AXIAL LEVELS OF AN HCP d BAND AT Γ AND THEIR FCC COUNTERPARTS

1. STATEMENT

An hcp crystal carries five d orbitals per atom, with on-site energy Ed. Each atom is coupled to twelve neighbours: six in its own basal layer and three in each adjacent layer. The z axis lies along c. The couplings are the two-centre integrals ddσ, ddπ and ddδ.

Ideal ratio. For c/a = √(8/3) all twelve bonds have the same length, and the two states at Γ built from the axial orbital 3z²−r² have the energies

E± = Ed + A0 ± B0, (1)

A0 = (3/2)ddσ + (9/2)ddδ,
B0 = (3/2)ddσ + 4ddπ + (1/2)ddδ.

Written out, they are

E+ = Ed + 3ddσ + 4ddπ + 5ddδ, (2)
E− = Ed − 4ddπ + 4ddδ. (3)

In an fcc crystal with the same Ed, the same bond length and the same integrals, E+ is the level Γ25' and E− is the pure-d level L1.

General ratio. Let γ = c/a. An interlayer bond has length d and squared direction cosine w along c, where

w = 3γ²/(4 + 3γ²), d = a√((4 + 3γ²)/12). (4)

The two levels are then

E± = Ed + A ± B, (5)

A = (3/2)ddσ(a) + (9/2)ddδ(a),
B = 6[((3w−1)/2)² ddσ(d) + 3w(1−w) ddπ(d) + (3/4)(1−w)² ddδ(d)].

Near the ideal ratio. Let γ = √(8/3)(1 + ε), let the cell volume and Ed be fixed, and let all three integrals vary with bond length R as R^(−q). To first order in ε the levels shift by

ΔE+ = ε[(q/3)(A0 − B0) + C], (6)
ΔE− = ε[(q/3)(A0 + B0) − C], (7)

C = 4ddσ − (8/3)ddπ − (4/3)ddδ.

The integrals in (6) and (7) are those of the ideal crystal of the same volume.

2. PREMISES AND CONVENTIONS

(a) The basis consists of d orbitals alone. Orbitals on different atoms are orthogonal, and spin-orbit coupling is left out. For a spin-polarised band the formulas refer to one spin direction, with the parameters of that direction.

(b) The on-site block of the Hamiltonian is Ed times the unit matrix.

(c) The coupling between two atoms is axially symmetric about the line joining them. Couplings beyond the twelve neighbours named above are set to zero, also when c/a is not ideal.

(d) The same real orbitals, with the same orientation and sign, are placed on every atom.

(e) ddσ, ddπ and ddδ are the matrix elements of the Hamiltonian between equal d orbitals on two neighbours, with angular momentum 0, ±1 and ±2 about the bond. They carry their own signs.

(f) The primitive vectors are a1 = a(1, 0, 0), a2 = a(1/2, √3/2, 0) and a3 = c(0, 0, 1). Sublattice A contains the origin. Sublattice B contains τ = (a1 + a2)/3 + a3/2.

3. PROOF: COUPLING OF TWO AXIAL ORBITALS

Let a bond make the angle θ with the z axis. Choose orthogonal coordinates s, u, v with s along the bond and u in the plane of the bond and the z axis. Then z = s cosθ + u sinθ and r² = s² + u² + v². Expanding the square gives

(3z²−r²)/2 = ((3cos²θ−1)/2) · (3s²−r²)/2
 + √3 sinθ cosθ · √3 us
 + (√3/2) sin²θ · (√3/2)(u²−v²). (8)

Comparison of coefficients confirms this. The term s² has the coefficient (3cos²θ−1)/2 on both sides, us has 3 sinθ cosθ, u² has (3sin²θ−1)/2, and v² has −1/2.

The functions (3s²−r²)/2, √3 us and (√3/2)(u²−v²) have equal norms: the integral of the square of each over the unit sphere is 4π/5. They are therefore d orbitals of σ, π and δ type about the bond with a common normalisation, the same as that of the orbital on the left of (8).

Both atoms of the pair carry the same orbital, so both are expanded with the same three coefficients. By premise (c), components with different angular momentum about the bond do not couple. The matrix element is therefore a sum of squares of coefficients times integrals. With w = cos²θ it reads

t(w, R) = ((3w−1)/2)² ddσ(R) + 3w(1−w) ddπ(R) + (3/4)(1−w)² ddδ(R). (9)

Reversing the bond leaves w, and hence t, unchanged.

4. PROOF: GEOMETRY OF THE TWELVE BONDS

The six neighbours in the basal layer lie at distance a with w = 0. From (9) each contributes

t(0, a) = (1/4)ddσ(a) + (3/4)ddδ(a). (10)

The lateral part of τ is b1 = (a1 + a2)/3. The lateral vectors from an A atom to its neighbours in the adjacent layers are b1, b2 = b1 − a1 and b3 = b1 − a2. In components they are

b1 = a(1/2, 1/(2√3)), b2 = a(−1/2, 1/(2√3)), b3 = a(0, −1/√3). (11)

Each has the squared length a²/3, and their sum is zero. Three vectors of equal length in a plane with zero sum are turned by 2π/3 from one another. Each of the three occurs with height +c/2 and with height −c/2, because layers one full period c apart are identical. This gives six interlayer bonds with

d² = a²/3 + c²/4, w = (c²/4)/(a²/3 + c²/4). (12)

Inserting c = γa gives (4). For γ² = 8/3 the result is d = a and w = 2/3.

5. PROOF: THE AXIAL ORBITAL STANDS ALONE AT Γ

Consider the rotation by 2π/3 about the z axis through an A atom. It maps the triangular lattice of A atoms onto itself. It permutes b1, b2 and b3, and therefore maps the B atoms onto B atoms. It is a symmetry of the crystal.

At k = 0 the Bloch sum of an orbital has the same coefficient on every atom of a sublattice. A Bloch sum of orbitals with angular momentum m about z is therefore multiplied by exp(−2πim/3) under the rotation. For m = 0 the factor is 1. For m = ±1 and m = ±2 it differs from 1. The Hamiltonian commutes with the rotation, so it does not couple Bloch sums with different factors.

The orbital 3z²−r² is the one with m = 0. At Γ it does not mix with the other four d orbitals, on its own sublattice or on the other. Two states remain, the Bloch sums |A⟩ and |B⟩ of the axial orbital.

6. PROOF: THE TWO LEVELS

At k = 0 every phase factor in a Bloch sum equals 1. The diagonal elements are therefore Ed plus the six in-plane couplings, and the off-diagonal elements are the sum of the six interlayer couplings:

⟨A|H|A⟩ = ⟨B|H|B⟩ = Ed + 6t(0, a) = Ed + A,
⟨A|H|B⟩ = ⟨B|H|A⟩ = 6t(w, d) = B. (13)

The B sublattice has the same diagonal element because its atoms also have six in-plane neighbours at distance a.

A real symmetric matrix with equal diagonal elements has the eigenvectors (|A⟩ ± |B⟩)/√2. Their energies are Ed + A ± B, which is (5).

At the ideal ratio w = 2/3. The three coefficients in (9) are then

((3w−1)/2)² = 1/4, 3w(1−w) = 2/3, (3/4)(1−w)² = 1/12. (14)

Six times their weighted sum is B0, and six times (10) is A0. This proves (1). Adding B0 to A0 gives (2), and subtracting it gives (3): the ddσ terms cancel in the difference because the two kinds of bond contribute equal amounts of ddσ. The separation of the levels is

E+ − E− = 2B0 = 3ddσ + 8ddπ + ddδ. (15)

The symmetric combination lies above the antisymmetric one if this sum is positive, and below it if the sum is negative.

7. PROOF: THE FCC COUNTERPARTS

Let X1, X2, X3 be coordinates along the cube axes of an fcc crystal with cube edge f. Its twelve nearest-neighbour vectors are (f/2)(s1, s2, 0) and the corresponding vectors with the zero in the first or second place, where s1 and s2 are +1 or −1. Take z along [111], so that z = (X1 + X2 + X3)/√3. The direction cosine of a bond along z is (s1 + s2)/√6, and hence

w = (s1 + s2)²/6. (16)

For opposite signs w = 0, which occurs for six bonds. For equal signs w = 2/3, which occurs for the other six. These are the numbers and angles of the ideal hcp crystal. With equal bond lengths the two groups of bonds contribute A0 and B0, apart from Bloch phases.

Level at Γ. All phases are 1, so the expectation value of the energy in the Bloch sum of 3z²−r² is Ed + A0 + B0. In cube coordinates the orbital is

3z²−r² = 2(X1X2 + X2X3 + X3X1). (17)

A twofold rotation about a cube axis reverses two coordinates. Under the three such rotations the products X1X2, X2X3 and X3X1 have different sets of signs, so they do not mix with one another. The orbitals formed from X1², X2² and X3² are unchanged by all three rotations, so they do not mix with the products either. The threefold rotation about [111] permutes the products, which therefore share one energy. This triplet is the level Γ25'. The sum (17) belongs to it, and its energy is (2).

Level at L. The wave vector is (π/f)(1, 1, 1). The phase of a bond is exp(iπ(s1 + s2)/2). It equals +1 for the six bonds with w = 0 and −1 for the six bonds with w = 2/3. The energy of the Bloch sum is therefore

Ed + A0 − B0 = Ed − 4ddπ + 4ddδ, (18)

which is (3). The threefold rotation about [111] leaves this wave vector unchanged. By the argument of section 5, the axial orbital does not mix with the other four, so (18) is an eigenvalue.

The symmetry operations at L that fix an atom are generated by the threefold rotation about [111], a twofold rotation about an axis perpendicular to it, and inversion. All of them leave 3z²−r² unchanged. They take the layer numbered j, counted from the fixed atom along [111], to layer j or −j, and the Bloch sum has the sign (−1)^j in layer j. The state is invariant and so belongs to the identity representation L1. It is pure d by premise (a).

The correspondence can be read from the layers. The hcp state E+ and the fcc state at Γ have the same sign in all layers. The hcp state E− and the fcc state at L change sign from each layer to the next.

8. SYMMETRY LABELS

The label a1g for the axial orbital refers to the trigonal surroundings of an fcc atom, which is a centre of inversion. An hcp atom is no such centre: the vector b1 with height c/2 leads to a neighbour, whereas −b1 with height −c/2 does not, since −b1 is none of the vectors (11). The corresponding site label in hcp is a1'.

The hcp crystal has a centre of inversion at τ/2. The inversion r → τ − r exchanges the sublattices and leaves every d orbital unchanged in sign. It follows that E+ is even and E− is odd about this centre. The fcc state at L is even about an atom and odd about the midpoint of an interlayer bond, because inversion there exchanges layers of opposite sign. The parities of the counterparts thus agree when they refer to midpoints of interlayer bonds.

9. PROOF: SHIFT NEAR THE IDEAL RATIO

The cell volume is (√3/2)a²c = (√3/2)γa³. Let a0 be the bond length of the ideal crystal with the same volume, and let ρ = γ/√(8/3) = 1 + ε. Constant volume and (4) give

a/a0 = ρ^(−1/3),
d/a0 = ρ^(−1/3) √((1 + 2ρ²)/3),
w = 2ρ²/(1 + 2ρ²). (19)

To first order in ε,

a/a0 = 1 − ε/3, d/a0 = 1 + ε/3, w = 2/3 + (4/9)ε. (20)

In-plane bonds. The integrals at distance a are those at a0 times (a/a0)^(−q) = 1 + qε/3. Hence A = A0(1 + qε/3).

Interlayer bonds. The change of length multiplies B by 1 − qε/3. The change of direction is found from the derivatives of the coefficients in (9) with respect to w, taken at w = 2/3:

d/dw ((3w−1)/2)² = (3/2)(3w−1) = 3/2,
d/dw 3w(1−w) = 3(1−2w) = −1,
d/dw (3/4)(1−w)² = −(3/2)(1−w) = −1/2. (21)

Multiplication by the six bonds and by (4/9)ε gives the directional change

6 · (4/9)ε · [(3/2)ddσ − ddπ − (1/2)ddδ] = εC. (22)

Hence B = B0(1 − qε/3) + εC to first order. The sum A + B changes by (6), and the difference A − B changes by (7).

The bond-length part of each shift is proportional to the ideal position of the other level relative to Ed, since A0 − B0 = E− − Ed and A0 + B0 = E+ − Ed at the ideal ratio. The direction-cosine part has the same size and opposite sign for the two levels.

10. NUMERICAL ILLUSTRATION: A MODEL BAND FOR HCP COBALT

The model describes one spin direction of an hcp cobalt d band. All its parameters are assumed: c/a = 1.62, ddσ = −0.6 eV, ddπ = 0.32 eV and ddδ = −0.04 eV at the bond length a0, and q = 5. Energies are counted from Ed.

Ideal ratio at the same volume. The sums are A0 = −1.08 eV and B0 = 0.360 eV. Equations (2) and (3) give

E+ = −0.720 eV (fcc counterpart Γ25'),
E− = −1.44 eV (fcc counterpart L1).

The antisymmetric state is the lower one, at a separation of 0.720 eV.

Assumed ratio. Here ε = −0.00796. From (19), w = 0.6631, a/a0 = 1.0027 and d/a0 = 0.99735. The interlayer bonds are shorter than the in-plane bonds and more inclined to the c axis than in the ideal crystal. Equation (5) gives A = −1.066 eV and B = 0.3906 eV, so that

E+ = −0.6751 eV, shifted by 44.9 meV,
E− = −1.456 eV, shifted by −16.3 meV.

First-order shifts. In (6) the bond lengths contribute 19.1 meV and the direction cosines 25.5 meV, together 44.6 meV. In (7) the bond lengths contribute 9.55 meV and the direction cosines −25.5 meV, together −15.9 meV. The two parts add for E+ and oppose each other for E−. Both first-order shifts agree with those from (5) to within one twentieth.

The first-order expansion of section 9 is compared with the full levels (5) in the figure, which varies c/a at fixed cell volume, with ddσ = −0.6 eV, ddπ = 0.32 eV and ddδ = −0.04 eV at the bond length a0, and q = 5. The straight lines from (6) and (7) touch the curves at the ideal ratio and separate from them on either side. Towards larger c/a the two levels approach each other and cross where B changes sign, beyond which the symmetric state is the lower one.

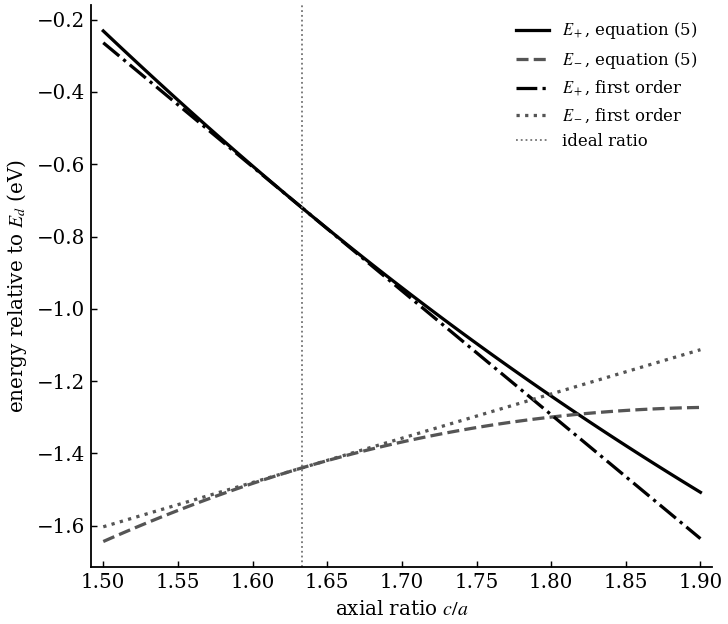

In this model the departure from the ideal ratio widens the separation of the two axial levels from 0.7200 eV to 0.7812 eV.